# Why doesn't site blocking slow down collective diffusion of adatoms?

**Question.** I'm modelling O adatoms on a metal (111) surface in the high-temperature limit, where I drop all interactions between adatoms except that two of them can't share a site. An adatom hops to each empty neighbouring site at a constant rate. In a uniform layer of coverage $\theta$, a fraction $1-\theta$ of its attempts finds an empty site, so I expected the diffusion coefficient for coverage gradients to be proportional to $1-\theta$. I've been told that it doesn't depend on $\theta$ at all. How can both be true?

---

**Answer.** Both are true because blocking enters twice. It lowers the mobility of the adatoms by $1-\theta$, and it raises the thermodynamic driving force of a given coverage gradient by $1/(1-\theta)$. The diffusion equation itself follows without this argument, directly from the hopping rule, so I'll start there.

## Premises

- The adsorption sites form a triangular lattice with spacing $a$, one site per surface cell. Each site $\mathbf r$ has six neighbours $\mathbf r+\mathbf e$, with $|\mathbf e|=a$.
- The occupation $n_{\mathbf r}$ is 0 or 1, and all sites have the same energy.
- An adatom hops to each *empty* neighbour at rate $\Gamma$. This is the rate per direction, so an isolated adatom hops at the total rate $6\Gamma$.
- "High-temperature limit" means that every finite interaction energy $w$ between adatoms obeys $w/k_BT\to0$, while double occupation stays forbidden. $\Gamma$ denotes the hop rate at the working temperature and doesn't depend on the surroundings.
- There are no steps, and no adsorption, desorption or reaction. The lattice is periodic.

## Step 1: the mean occupation obeys a closed equation

Site $\mathbf r$ gains an adatom when a neighbour is occupied and $\mathbf r$ is empty. It loses one when $\mathbf r$ is occupied and the neighbour is empty. Averaging over the random hops and the initial state gives

$$
\frac{d\langle n_{\mathbf r}\rangle}{dt}
=\Gamma\sum_{\mathbf e}\Big[\langle n_{\mathbf r+\mathbf e}(1-n_{\mathbf r})\rangle-\langle n_{\mathbf r}(1-n_{\mathbf r+\mathbf e})\rangle\Big].
$$

Both terms contain $-n_{\mathbf r}n_{\mathbf r+\mathbf e}$, and their difference removes it:

$$
n_{\mathbf r+\mathbf e}(1-n_{\mathbf r})-n_{\mathbf r}(1-n_{\mathbf r+\mathbf e})=n_{\mathbf r+\mathbf e}-n_{\mathbf r}.
$$

With $\theta_{\mathbf r}=\langle n_{\mathbf r}\rangle$,

$$
\boxed{\frac{d\theta_{\mathbf r}}{dt}=\Gamma\sum_{\mathbf e}\left(\theta_{\mathbf r+\mathbf e}-\theta_{\mathbf r}\right)}
$$

The cancellation takes place before averaging, so no mean-field factorisation is involved, and the equation holds for correlated initial states too. It is linear, and its coefficients don't contain the coverage.

There is a direct way to see this. A hop to an empty site exchanges the contents of two sites. If two neighbouring adatoms also swapped places at rate $\Gamma$, no occupation number would change. The occupations therefore evolve as if every neighbouring pair exchanged its contents at rate $\Gamma$, whatever the contents are.

## Step 2: the diffusion coefficient

Let $\theta$ vary slowly over a distance $a$ and expand:

$$
\theta(\mathbf r+\mathbf e)-\theta(\mathbf r)=\mathbf e\cdot\nabla\theta+\tfrac12(\mathbf e\cdot\nabla)^2\theta+\dots
$$

The neighbours come in pairs $\pm\mathbf e$, so the odd orders sum to zero. For the second order, write $\mathbf e_m=a(\cos\frac{m\pi}{3},\sin\frac{m\pi}{3})$ with $m=0,\dots,5$. Then

$$
\sum_{\mathbf e}e_x^2=\sum_{\mathbf e}e_y^2=3a^2,\qquad \sum_{\mathbf e}e_xe_y=0.
$$

To leading order in the gradients,

$$
\frac{\partial\theta}{\partial t}=D_c\nabla^2\theta,\qquad D_c=\tfrac32\,\Gamma a^2 .
$$

Compare this with a single adatom on the empty lattice. Its steps are independent and have zero mean, so its mean square displacement grows at the rate $\Gamma\sum_{\mathbf e}|\mathbf e|^2=6\Gamma a^2$. In two dimensions this rate equals $4D_0$, hence

$$
D_0=\tfrac32\,\Gamma a^2=D_c .
$$

The collective diffusivity equals the single-adatom value at every coverage.

## Step 3: the hop rate does fall as $1-\theta$

Your statement about blocking concerns a uniform layer in equilibrium. To include the response to a force later, let the rate depend on direction, $\Gamma_{\mathbf e}$, but not on position. Try the state in which each site is independently occupied with probability $\theta$. On $M$ sites, a configuration with $N$ adatoms then has probability $P=\theta^N(1-\theta)^{M-N}$. Hops conserve $N$, so all configurations linked by a hop have the same $P$. The probability flow out of a configuration minus the flow into it is

$$
P\sum_{\mathbf e}\Gamma_{\mathbf e}\sum_{\mathbf r}\big[n_{\mathbf r}(1-n_{\mathbf r+\mathbf e})-n_{\mathbf r+\mathbf e}(1-n_{\mathbf r})\big]
=P\sum_{\mathbf e}\Gamma_{\mathbf e}\sum_{\mathbf r}(n_{\mathbf r}-n_{\mathbf r+\mathbf e})=0,
$$

because both sums over $\mathbf r$ count all adatoms. The state is stationary. With equal rates $\Gamma_{\mathbf e}=\Gamma$, the mean hop rate per adatom is

$$
\nu(\theta)=\Gamma\sum_{\mathbf e}\frac{\langle n_{\mathbf r}(1-n_{\mathbf r+\mathbf e})\rangle}{\langle n_{\mathbf r}\rangle}=6\Gamma(1-\theta).
$$

So your estimate of the hop rate is right. The missing piece is the driving force.

## Step 4: where the factor $1-\theta$ goes

Apply a weak uniform force $\mathbf F$ to each adatom, with rates $\Gamma_{\mathbf e}=\Gamma e^{\mathbf F\cdot\mathbf e/2k_BT}$. Forward and backward rates then have the ratio $e^{\mathbf F\cdot\mathbf e/k_BT}$ that detailed balance requires for each hop. The state of Step 3 remains stationary, and the mean drift velocity to first order in $\mathbf F$ is

$$
\mathbf v=(1-\theta)\sum_{\mathbf e}\mathbf e\,\Gamma_{\mathbf e}
=(1-\theta)\,\Gamma\sum_{\mathbf e}\mathbf e\,\frac{\mathbf F\cdot\mathbf e}{2k_BT}
=(1-\theta)\frac{D_0}{k_BT}\,\mathbf F .
$$

The mobility carries the blocking factor.

Now the chemical potential. A site of energy $\varepsilon$ that holds 0 or 1 adatom has $\theta/(1-\theta)=e^{(\mu-\varepsilon)/k_BT}$, so

$$
\mu=\varepsilon+k_BT\ln\frac{\theta}{1-\theta},\qquad
\nabla\mu=\frac{k_BT}{\theta(1-\theta)}\nabla\theta .
$$

In linear response with local equilibrium, $-\nabla\mu$ takes the place of $\mathbf F$. With the adatom density $c=\theta/A$, where $A$ is the area per site, the current density is

$$
\mathbf J=c\,\mathbf v=-\frac{\theta}{A}\,(1-\theta)\frac{D_0}{k_BT}\,\frac{k_BT}{\theta(1-\theta)}\nabla\theta=-D_0\nabla c .
$$

The two factors cancel, in agreement with Step 2.

How do the two effects of blocking combine as the layer fills up? The plot shows the mobility relative to that of an isolated adatom, the driving force of a given coverage gradient relative to its value without blocking, $k_BT\,|\nabla\theta|/\theta$, and the product of these two factors, $D_c/D_0$. On the logarithmic scale the mobility falls by as much as the driving force rises, so the product stays level at every coverage shown.

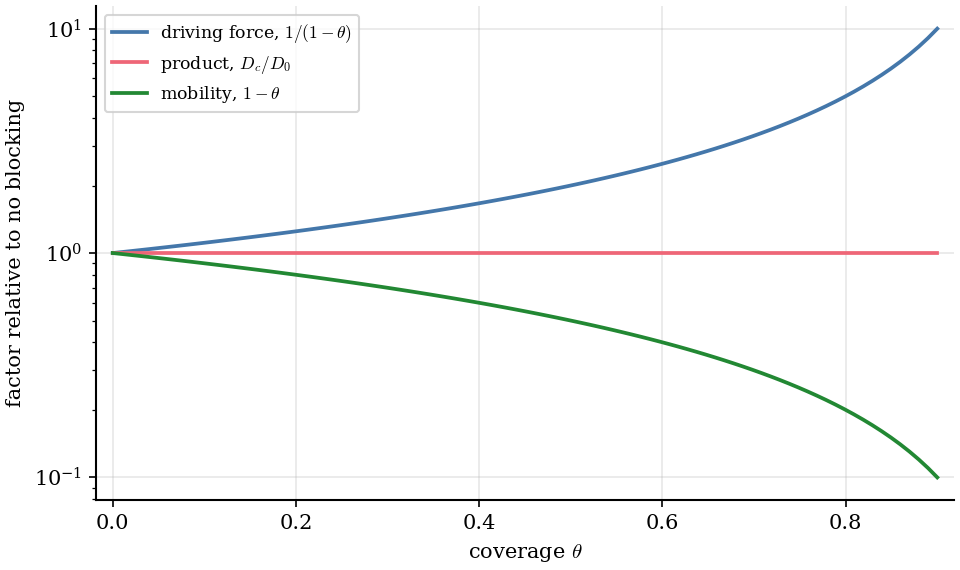

## Numerical illustration: a coverage ripple

Take a model of an O layer on a (111) surface with an assumed site spacing $a=$ 0.3 nm and an assumed hop rate per direction $\Gamma=$ 10⁶ s⁻¹. These are model parameters, so the results belong to the model and not to a particular metal. They give

$D_c=\frac32\Gamma a^2=$ 1.35 × 10⁻⁹ cm²/s.

Let the initial coverage be $\bar\theta+B\cos kx$, with $x$ along a close-packed row, $0<B\le\min(\bar\theta,1-\bar\theta)$ and wavelength $L=2\pi/k=$ 60 nm. The diffusion equation makes the amplitude decay as $Be^{-t/\tau}$ with

$$
\tau=\frac{1}{D_ck^2}=\frac{L^2}{4\pi^2D_c}.
$$

For two mean coverages:

| $\bar\theta$ | Hop rate per adatom in a uniform layer, $6\Gamma(1-\bar\theta)$ (s⁻¹) | Ripple decay time $\tau$ (ms) |
|---|---|---|
| 0.1 | 5.40 × 10⁶ | 0.675 |
| 0.8 | 1.20 × 10⁶ | 0.675 |

The hop rates differ, but the decay times are the same. Using $(1-\bar\theta)D_0$ as the collective diffusivity would have given 3.38 ms in the second row.

The gradient expansion can be checked on the same ripple. Inserting $\cos kx$ into the boxed lattice equation gives the decay rate

$$
\lambda=\Gamma\left[6-2\cos ka-4\cos\frac{ka}{2}\right]
=D_ck^2\left[1-\frac{(ka)^2}{16}+\dots\right].
$$

For the chosen wavelength, the lattice decay time $1/\lambda$ exceeds $\tau$ by a fraction 6.2 × 10⁻⁵, and this fraction is the same at both coverages.